# How deep can a 20 nm block copolymer film be transferred into an SiO2 hard mask?

I have a block copolymer film, 20 nm thick, with vertical lamellae, on a brush layer over a thin SiO2 hard mask. One block has to be etched away, then the brush at the bottom of the openings, and then the pattern goes into the oxide. The block that should stay as the mask gets thinner all the while.

How do I work out what is left of the mask when the oxide is exposed, including some overetch? How deep a trench can that remainder give me? I am also unsure how to count the brush: it has to be cleared in the openings, but it is still there under the lines.

## Answer

Let $h$ be the film thickness, $b$ the brush thickness, $S$ the etch selectivity between the blocks, $f$ the fractional overetch and $\sigma$ the selectivity of the oxide etch to the polymer. The polymer left above the oxide, and the greatest trench depth it can give, are

$$
M=h+b-(1+f)\left(\frac hS+b\right),\qquad D=\sigma M .
$$

The brush enters twice: clearing it in the openings costs mask, and the brush under the lines is itself mask. The derivation follows one opening and one line through both etches.

### Premises and conventions

**Geometry.** The film consists of vertical domains of block A, which is to be removed, and block B, which is to stay. Both kinds of domain run through the full thickness $h$. A continuous brush of thickness $b$ lies under both. Before etching, the polymer thickness above the oxide is therefore $h+b$ everywhere.

**Polymer etch.** Material is removed vertically, at constant rates: $r_A$ for block A, and $r_B$ for both block B and the brush. Line widths do not change, and the oxide is not etched in this step. The block selectivity is

$$
S=\frac{r_A}{r_B}>1 .
$$

**Overetch.** Let $t_c$ be the time that just clears an opening down to the oxide. The polymer etch lasts $(1+f)t_c$, with $f\ge 0$. The fraction $f$ thus refers to the time for block A and brush together.

**Oxide etch.** This second etch is also vertical. It removes oxide at the constant rate $w_o$, and removes block B and brush at a common constant rate $w_p$. Its selectivity is

$$
\sigma=\frac{w_o}{w_p}.
$$

The layer beneath the oxide is not etched in this step.

**Depth.** Trench depth means the height difference between the top of the oxide under a line and the floor of the neighbouring opening.

### Step 1: the time to clear an opening

In an opening, the etch first passes through a thickness $h$ of block A and then through a thickness $b$ of brush. A slice of thickness $dy$ takes a time $dy/r$, where $r$ is the rate in that slice. The slices are removed one after another, so their times add:

$$
t_c=\int_0^h\frac{dy}{r_A}+\int_0^b\frac{dy}{r_B}
=\frac{h}{r_A}+\frac{b}{r_B}.
$$

### Step 2: the polymer lost from a line

A line is exposed to the same etch for the whole time $(1+f)t_c$. Its top consists of block B, and below that of brush, which etches at the same rate. As long as some polymer remains, the top therefore descends at $r_B$ throughout. The thickness lost is

$$
L=r_B(1+f)t_c
=(1+f)\left(\frac{r_B}{r_A}h+\frac{r_B}{r_B}b\right)
=(1+f)\left(\frac hS+b\right).
$$

The block term is divided by $S$ because block A clears $S$ times faster than block B erodes. The brush term is not divided, because clearing a thickness $b$ of brush takes as long as eroding a thickness $b$ of block B.

### Step 3: the polymer left on a line

Two remainders have to be kept apart. The remaining height of block B alone is

$$
m=h-L=h-(1+f)\left(\frac hS+b\right),
$$

provided that $L\le h$. Beneath it lies the untouched brush, of thickness $b$. The complete mask above the oxide is

$$
M=m+b=h+b-(1+f)\left(\frac hS+b\right).
$$

Expanding the bracket gives

$$
M=h+b-\frac{(1+f)h}{S}-b-fb
=h\left(1-\frac{1+f}{S}\right)-fb .
$$

If $h<L<h+b$, block B is used up and part of the brush remains. Since the brush etches at the same rate, its remaining thickness is $h+b-L$, which is again $M$. The formula for $M$ therefore holds whenever it gives a positive value.

**The same result from height differences.** When block A has just been removed, the floor of the opening is at height $b$ above the oxide. The line has lost $h/S$, so its top is at $h+b-h/S$. The height difference is

$$
\left(h+b-\frac hS\right)-b=h\left(1-\frac1S\right).
$$

From then on, floor and line top descend at the same rate $r_B$, and the difference stays constant until the floor reaches the oxide. At that moment the line carries a polymer thickness $h(1-1/S)$, whatever the brush thickness. The overetch then lasts $ft_c$ and removes a further $r_Bft_c=f(h/S+b)$. Hence

$$
M=h\left(1-\frac1S\right)-f\left(\frac hS+b\right),
$$

which is the previous expression with its terms regrouped. This settles how to count the brush. Without overetch, its cost in the openings and its contribution under the lines cancel. With overetch, a net cost $fb$ remains.

### Step 4: from remaining mask to trench depth

Start the clock again at the beginning of the oxide etch, and first take the oxide to be thick enough that the floor does not reach its lower face. The polymer on a line lasts for

$$
t_p=\frac{M}{w_p}.
$$

Up to $t_p$, the oxide under the line is protected and the floor is at depth $w_ot$. After $t_p$, the oxide under the former line is etched too, and its top is at depth $w_o(t-t_p)$. The trench depth is then

$$
w_ot-w_o(t-t_p)=w_ot_p=\frac{w_o}{w_p}M=\sigma M .
$$

The depth grows until the polymer is used up and then stays constant, because floor and top descend together. The greatest transfer depth is therefore

$$
\boxed{D=\sigma\left[h+b-(1+f)\left(\frac hS+b\right)\right]
=\sigma\left[h\left(1-\frac{1+f}{S}\right)-fb\right]}
$$

for $M>0$. The product $\sigma m$ has a meaning of its own: it is the depth reached when block B is used up and the brush beneath it begins to be etched. That brush supplies the remaining depth $\sigma b$.

For an oxide layer of finite thickness $d$, there are two cases. If $d\le D$, the floor reaches the lower face no later than the polymer runs out, and the trench depth is $d$. If $d>D$, the depth stops growing at $D$. The greatest depth in the layer is thus $\min(d,D)$.

**Different rates for block and brush in the oxide etch.** Suppose that this etch has selectivity $\sigma_B$ to block B and $\sigma_b$ to the brush, and that $m\ge0$. Removing $m$ of block B gives a depth $\sigma_Bm$, and removing the brush gives a further $\sigma_bb$. The boxed result is then replaced by

$$
D=\sigma_Bm+\sigma_bb ,
$$

which returns to $\sigma(m+b)$ when both selectivities equal $\sigma$.

### What the formula demands of the film

**Overetch limit.** Setting $M=0$ gives the overetch at which the mask has just vanished when the polymer etch ends:

$$
f_{\max}=\frac{h+b}{h/S+b}-1=\frac{h(1-1/S)}{h/S+b}.
$$

A mask remains for $f<f_{\max}$. The brush appears in the denominator, so a thicker brush lowers this limit.

**Sensitivities.** Differentiating the boxed result, with the other quantities held fixed, gives

$$
\frac{\partial D}{\partial h}=\sigma\left(1-\frac{1+f}{S}\right),\qquad
\frac{\partial D}{\partial b}=-\sigma f,
$$

$$
\frac{\partial D}{\partial f}=-\sigma\left(\frac hS+b\right),\qquad
\frac{\partial D}{\partial S}=\frac{\sigma(1+f)h}{S^2}.
$$

A thicker film increases the depth if $S>1+f$. If $S\le1+f$, the first term of $M$ is zero or negative and the second is $-fb\le0$, so no film thickness leaves a mask. The gain from better block selectivity falls as $1/S^2$, and for $S\to\infty$ the depth tends to $\sigma(h-fb)$.

**Least film thickness.** Let the oxide, of thickness $d$, be etched for $(1+g)$ times the time $d/w_o$ that just opens it. During this time a line loses the polymer thickness

$$
w_p\,\frac{(1+g)d}{w_o}=\frac{(1+g)d}{\sigma}.
$$

For the polymer to last through the whole oxide etch, $M$ must be at least this large. With $S>1+f$, solving for $h$ gives

$$
h\ge h_{\min}=\frac{(1+g)d/\sigma+fb}{1-(1+f)/S}.
$$

### Which overetch to use when the etch rate varies

Overetch is needed if some places etch more slowly than others. Suppose that at each site all rates of the polymer etch are multiplied by a common factor between $1-u$ and $1+u$, with $0\le u<1$. Let $h$, $b$ and the rates of the oxide etch be the same everywhere, and let $t_c$ refer to the nominal rates.

The slowest site clears after $t_c/(1-u)$. The common etch time $(1+f)t_c$ must be at least that long:

$$
1+f\ge\frac{1}{1-u}
\quad\Longrightarrow\quad
f\ge\frac{u}{1-u}.
$$

The fastest site loses the most mask in the same time. Its loss is

$$
L_{\rm fast}=(1+u)r_B(1+f)t_c=(1+u)(1+f)\left(\frac hS+b\right).
$$

This has the form of $L$ with $f$ replaced by an effective overetch $F$, where

$$
1+F=(1+u)(1+f).
$$

The block selectivity is unchanged, because the common factor cancels in $r_A/r_B$. The fastest site therefore sets the smallest $D$ on the wafer, and $F$ takes the place of $f$ in the formulas for $M$, $D$ and $h_{\min}$ there. With the smallest permitted overetch, $f=u/(1-u)$, one finds

$$
F=\frac{1+u}{1-u}-1=\frac{2u}{1-u}=2f .
$$

The mask at the fastest site must thus be budgeted for twice the overetch that clears the slowest site.

### Numerical illustration: a 20 nm film over SiO2

The film thickness is $h$ = 20 nm. All other inputs are assumed parameters of a model stack:

- brush thickness $b$ = 3 nm and oxide thickness $d$ = 10 nm;
- block selectivity $S$ = 4, with $r_A$ = 1 nm/s;
- oxide-to-polymer selectivity $\sigma$ = 2;
- overetch fractions $f$ = 0.2 for the polymer and $g$ = 0.3 for the oxide;
- rate variation $u$ = 0.1.

**Clearing time.** Block A takes 20 s at the nominal rate. The brush etches at $r_B$ = 0.250 nm/s and takes 12 s. Together $t_c$ = 32 s, and with overetch the polymer etch lasts 38.4 s.

**Is the overetch sufficient?** The slowest site requires $f$ of at least 0.111, which the chosen value exceeds. At the fastest site the effective overetch is $F$ = 0.320.

**Mask budget.** Inserting $f$ for the nominal site and $F$ for the fastest site gives:

| Quantity | Nominal site (nm) | Fastest site (nm) |
|---|---:|---:|
| Polymer before etching, $h+b$ | 23 | 23 |
| Polymer lost from a line | 9.60 | 10.6 |
| Block B left, $m$ | 10.4 | 9.44 |
| Complete mask left, $M$ | 13.4 | 12.4 |
| Greatest transfer depth, $D$ | 26.8 | 24.9 |

**Opening the oxide.** Etching through 10 nm of oxide with its overetch uses 6.50 nm of polymer. This leaves 6.90 nm on the lines at the nominal site and 5.94 nm at the fastest. The least film thickness that would serve the fastest site is $h_{\min}$ = 11.1 nm, which is below the 20 nm available. In this model, the film therefore opens the hard mask at every site, and its greatest transfer depth across all sites is limited to 24.9 nm by the fastest one.

Block selectivity $S$ is varied in the plot of the greatest transfer depth $D$ at the nominal site, for three polymer overetch fractions $f$, with $h$ = 20 nm, $b$ = 3 nm and $\sigma$ = 2 held fixed. The depth rises steeply at low selectivity and then flattens. More overetch lowers it throughout, most strongly where $S$ is small.

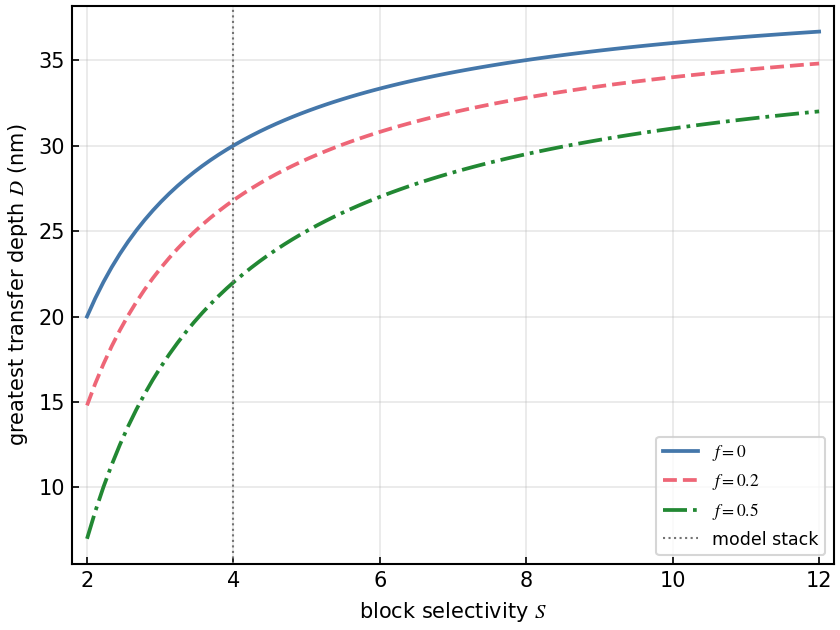

